Dear Clara,

The values below, for a NaNbO$_3$ film in a memory capacitor, are made up for this exercise and rounded as calculated data are. Energies are per formula unit, relative to the cubic state, at fixed strain. Errors are standard errors, taken as independent and small.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Error\\ \hline
A--O contact distance $\ell_A=r_A+r_O$ (\AA) & 2.75 & 0.01\\
B--O contact distance $\ell_B=r_B+r_O$ (\AA) & 2.02 & 0.01\\
Displacement $u_P$, untilted polar state (\AA) & 0.250 & 0.005\\
Energy gain $D_P$, same state (meV) & 50 & 1\\
Tilt amplitude $f_T$, nonpolar tilted state (\AA) & 0.350 & 0.005\\
Energy gain $D_T$, same state (meV) & 60 & 1\\
Curvature $S=\partial^2E/\partial u^2$, tilted state (eV\,\AA$^{-2}$) & 2.4 & 0.1
\end{tabular}
\end{center}

Which tolerance factor and energy coefficients do they imply, and do tilts suppress polar order?

\textbf{Geometry.} For hard spheres, B--O contact sets the cubic edge to $2\ell_B$ and A--O contact sets it to $\sqrt2\,\ell_A$. Both hold together when
\begin{equation}
t=\frac{r_A+r_O}{\sqrt2\,(r_B+r_O)}=1 .
\end{equation}
For $t<1$, B--O contact leaves an A--O gap. Rotating rigid, corner-sharing octahedra by a small angle $\varphi$ about a cube axis shortens some A--O distances from $\sqrt2\,\ell_B$ to $\ell_B\sqrt{2-\sin2\varphi}$, so tilts can close it. For $t>1$, A--O contact leaves B room to move off centre. Here $t=0.963\pm0.006$, on the tilt side, with
\begin{equation}
\sigma_t=t\sqrt{(\sigma_{\ell_A}/\ell_A)^2+(\sigma_{\ell_B}/\ell_B)^2}.
\end{equation}

\textbf{Coefficients.} With one polar amplitude $u$ and one tilt amplitude $f$, take
\begin{equation}
E=ku^2+au^4+k'f^2+a'f^4+gu^2f^2 .
\end{equation}
For $k,k'<0<a,a'$, the pure states have $u_P^2=|k|/2a$, $D_P=k^2/4a$, $f_T^2=|k'|/2a'$ and $D_T=k'^2/4a'$. The tilted state has $S=2(k+gf_T^2)$. Inverting,
\begin{equation}
k=-\frac{2D_P}{u_P^2},\quad a=\frac{D_P}{u_P^4},\quad
k'=-\frac{2D_T}{f_T^2},\quad a'=\frac{D_T}{f_T^4},\quad
g=\frac{S/2+2D_P/u_P^2}{f_T^2}.
\end{equation}

\textbf{Errors.} To first order, $\sigma_y^2=\sum_i(\partial y/\partial x_i)^2\sigma_i^2$. Relative errors of $u_P$ and $f_T$ thus enter doubled in $k,k'$ and fourfold in $a,a'$, adding in quadrature to those of the energies. For the coupling,
\begin{equation}
\sigma_g^2=\frac{1}{f_T^4}\left[\frac{\sigma_S^2}{4}+\frac{4\sigma_{D_P}^2}{u_P^4}+\frac{16D_P^2\sigma_{u_P}^2}{u_P^6}\right]+\frac{4g^2\sigma_{f_T}^2}{f_T^2}.
\end{equation}
Hence $k=-(1.60\pm0.07)$ and $k'=-(0.98\pm0.03)$~eV\,\AA$^{-2}$; $a=12.8\pm1.1$, $a'=4.0\pm0.2$ and $g=22.9\pm1.0$~eV\,\AA$^{-4}$.

\textbf{Verdict.} The tilted state resists polar displacement if $r>1$, and the polar state resists tilting if $q>1$, where
\begin{equation}
r=\frac{gf_T^2}{|k|}=1+\frac{Su_P^2}{4D_P},\qquad
q=\frac{gu_P^2}{|k'|}=\frac{Su_P^2+4D_P}{4D_T}.
\end{equation}
Written in the data, these count shared errors once:
\begin{equation}
\sigma_r^2=(r-1)^2\left[\frac{\sigma_S^2}{S^2}+\frac{4\sigma_{u_P}^2}{u_P^2}+\frac{\sigma_{D_P}^2}{D_P^2}\right],
\end{equation}
\begin{equation}
\sigma_q^2=\frac{u_P^4\sigma_S^2+4S^2u_P^2\sigma_{u_P}^2+16\sigma_{D_P}^2}{16D_T^2}+\frac{q^2\sigma_{D_T}^2}{D_T^2}.
\end{equation}
We get $r=1.75\pm0.05$ and $q=1.46\pm0.05$. Both exceed 1 by more than five standard errors, so both phases are local minima. With $x=u^2/u_P^2$ and $y=f^2/f_T^2$, a mixed stationary state obeys $x+ry=1$ and $qx+y=1$. The Hessian determinant in $(x,y)$ is $4D_PD_T(1-rq)<0$, making that state a saddle.

The lowest state is therefore the pure phase with the larger energy gain. Since $D_T-D_P=10.0\pm1.4$~meV, the tilted phase wins: in this model, tilts suppress polar order in the ground state, while the polar phase survives as a metastable competitor.

Energy $E$ is plotted against the polar amplitude $u$ at fixed strain, with the central values of the coefficients, once with $f=0$ and once with $f$ chosen at each $u$ to minimise $E$. Without tilts there are two polar wells at $u=\pm0.250$ Å; with tilts allowed, the lowest minimum lies at $u=0$, 60 meV below the cubic state. The polar wells remain, 50 meV below the cubic state, behind barriers whose tops are the mixed saddles.

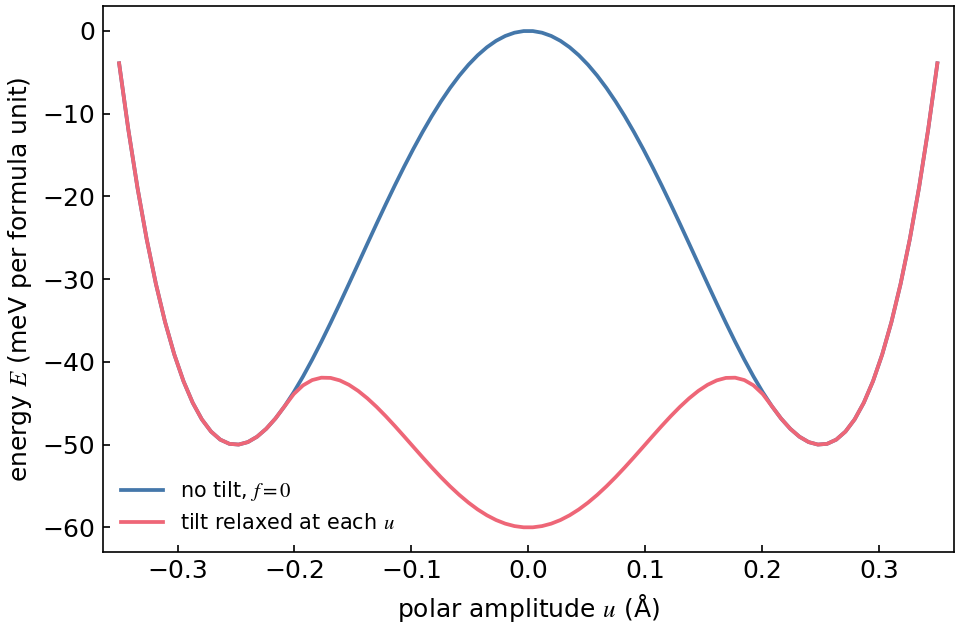

Yours,\\
Martin